# Stage number of a charge pump: comments in the margin

**The claim.** A Dickson pump with $N$ stages raises a supply $V_{DD}$ to an output $V_{out}>V_{DD}$. Let $v=V_{out}/V_{DD}-1$, and let $p>0$ be the ratio of parasitic to pump capacitance. At fixed $V_{DD}$, $V_{out}$, load current and clock frequency, with $N$ treated as continuous,

$$N_{area}=2v,\qquad N_{power}=v\left(1+\sqrt{\frac{p}{1+p}}\right).$$

The first minimises total pump capacitance, the second input power. Area is taken as proportional to total pump capacitance.

**On "ideal switches".** The premises are these.

- Each stage $k=1,\dots,N$ has one capacitor $C$. A driver switches its lower plate between 0 and $V_{DD}$, and neighbouring stages are in antiphase.
- Switch $S_0$ joins the supply to the upper plate of stage 1 while that stage is low. Switch $S_k$ joins stage $k$ to stage $k+1$ while $k$ is high and $k+1$ is low. Switch $S_N$ joins stage $N$ to the output while stage $N$ is high.
- All switches are open during the clock edges. A closed switch has no threshold drop, and voltages equalise fully before it opens.
- The parasitic capacitance $pC$ lies between each lower plate and ground. The upper plates have none.
- The output reservoir is large enough to hold $V_{out}$ constant, and is not counted in the pump capacitance. Drivers and switches take no charge beyond that counted below.
- The pump is in periodic steady state, with load current $I$ and clock frequency $f$.

**Why every stage passes the same charge.** In steady state each upper plate regains its charge after one period, so what enters through $S_{k-1}$ leaves through $S_k$. The output reservoir also regains its charge, so $S_N$ delivers what the load removes. Every switch therefore carries

$$Q=\frac{I}{f}$$

per period.

**Where the output voltage comes from.** Let $U_k$ be the voltage across capacitor $k$, upper plate minus lower plate, after it has been charged. After it has given up $Q$, the voltage is $U_k-Q/C$. Equalisation through the switches gives

$$U_1=V_{DD},$$

$$U_{k+1}=V_{DD}+U_k-\frac{Q}{C}\quad(1\le k<N),$$

$$V_{out}=V_{DD}+U_N-\frac{Q}{C}.$$

The second relation, applied $N-1$ times, gives $U_N=NV_{DD}-(N-1)Q/C$. The third then becomes

$$V_{out}=(N+1)V_{DD}-\frac{NI}{fC}.$$

**What "fixed load" does to the capacitor.** The output voltage and current are both prescribed, so $C$ cannot stay constant while $N$ varies. Since $(N+1)V_{DD}-V_{out}=(N-v)V_{DD}$, the output equation requires

$$C=\frac{I}{fV_{DD}}\,\frac{N}{N-v}.$$

A positive capacitance requires $N>v$. The total pump capacitance is

$$C_T=NC=\frac{I}{fV_{DD}}\,\frac{N^2}{N-v}.$$

Counting the parasitics as well would multiply $C_T$ by $1+p$, which leaves the position of its minimum unchanged.

**Why the supply gives $N+1$ charges, not one.** Switch $S_0$ takes $Q$ from the supply in each period. Each driver takes a further $Q$: while its stage is high, the capacitor voltage falls by $Q/C$, so the charge on the lower plate, $-C$ times that voltage, rises by $Q$. This charge comes from the supply.

The driver also charges the parasitic capacitance from 0 to $V_{DD}$, which takes $pCV_{DD}$. In the low phase the lower plate is connected to ground and draws nothing from the supply. The supply charge per period is thus $(N+1)Q+NpCV_{DD}$. Multiplication by $fV_{DD}$ gives the input power

$$P_{in}=V_{DD}I\left[N+1+p\,\frac{N^2}{N-v}\right].$$

**A check by energy.** Let $q$ be the charge already transferred through a closed switch. Across an inner switch the voltage starts at $2Q/C$ and falls to zero, because one capacitor loses $q/C$ and the other gains it. The loss is

$$\int_0^Q\frac{2(Q-q)}{C}\,dq=\frac{Q^2}{C}.$$

Across $S_0$ and $S_N$ one side has constant voltage, so the voltage starts at $Q/C$ and the loss is $Q^2/(2C)$ each. With $N-1$ inner switches the sum is $NQ^2/C$. The output equation gives the same amount as the difference between supplied and delivered energy without parasitics:

$$(N+1)V_{DD}Q-V_{out}Q=\frac{NQ^2}{C}.$$

**The substitution that shortens the algebra.** Put $u=N-v>0$, the excess of the stage number over its lower bound $v$. Then

$$\frac{N^2}{N-v}=\frac{(u+v)^2}{u}=u+2v+\frac{v^2}{u}.$$

The two quantities to be minimised become

$$\frac{fV_{DD}}{I}C_T=2v+u+\frac{v^2}{u},$$

$$\frac{P_{in}}{V_{DD}I}=1+v+2pv+(1+p)u+\frac{pv^2}{u}.$$

Each is a constant plus $au+b/u$, with positive $a$ and $b$.

**Why the stationary point is the global minimum.** Completing the square gives

$$au+\frac{b}{u}=\left(\sqrt{au}-\sqrt{\frac{b}{u}}\right)^2+2\sqrt{ab}.$$

The square vanishes at $u=\sqrt{b/a}$ and is positive at every other $u>0$. For the capacitance, $a=1$ and $b=v^2$, so $u=v$ and

$$N_{area}=2v,\qquad C_{T,min}=\frac{4vI}{fV_{DD}}.$$

For the power, $a=1+p$ and $b=pv^2$, so $u=v\sqrt{p/(1+p)}$ and

$$N_{power}=v\left(1+\sqrt{\frac{p}{1+p}}\right),$$

$$P_{in,min}=V_{DD}I\left[1+v+2pv+2v\sqrt{p(1+p)}\right].$$

Because $0<p/(1+p)<1$, the power optimum lies between $v$ and $2v$. Before rounding, the least-power pump has fewer stages than the least-area pump.

**What "round to an integer" means.** The function $au+b/u$ is not symmetric about its minimum, so distance from the continuous optimum does not decide between two integers. Adding one stage changes the function by

$$a(u+1)+\frac{b}{u+1}-au-\frac{b}{u}=a-\frac{b}{u(u+1)}.$$

This difference increases with $u$, so once it is non-negative, further stages bring no gain. A best integer is therefore the smallest $N>v$ that satisfies

$$(N-v)(N+1-v)\ge\frac{b}{a},$$

where $b/a=v^2$ for area and $b/a=pv^2/(1+p)$ for power. Equality means that $N$ and $N+1$ are equally good.

**Numerical illustration: a DRAM word-line supply.** The pump delivers $V_{out}=V_{PP}$ of 2.7 V from $V_{DD}$ of 1.2 V, with $p$ equal to 0.05. The model has an assumed load current of 1 mA and an assumed clock period $1/f$ of 20 ns. Then $v$ is 1.25, and the continuous optima are 2.50 stages for area and 1.52 stages for power.

Completing the square gave each quantity a single minimum; here total pump capacitance and input power are plotted against continuous $N$, each divided by its own minimum, with $v$ fixed at 1.25 and $p$ at 0.05. Between the two marked optima the capacitance still falls while the power already rises.

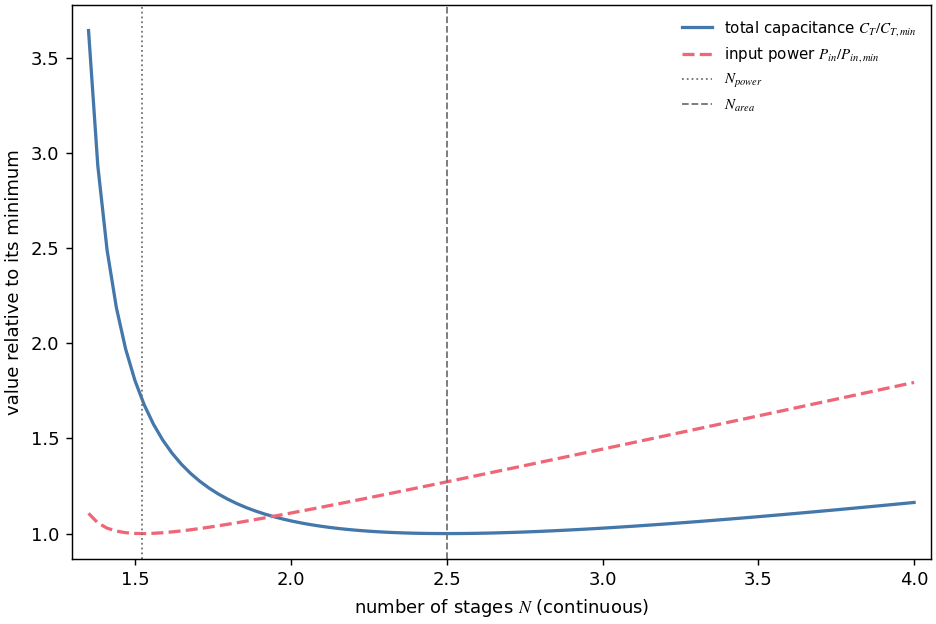

Since $1<v<2$, the smallest possible integer is $N=2$. There the left side of the integer condition is 1.31. The area threshold is 1.56, so the condition fails and a third stage reduces the capacitance. At $N=3$ the left side is 4.81, and the condition holds. The power threshold is 0.0744, which is already met at $N=2$.

| Quantity | $N=2$ | $N=3$ |
|---|---:|---:|
| Capacitance per stage (pF) | 44.4 | 28.6 |
| Total pump capacitance (pF) | 88.9 | 85.7 |
| Input power (mW) | 3.92 | 5.11 |
| Efficiency $V_{out}I/P_{in}$ (%) | 68.9 | 52.9 |

The least-area pump has three stages and the least-power pump has two. Choosing two stages instead of three raises the total pump capacitance by 3.7 % and lowers the input power by 23 %.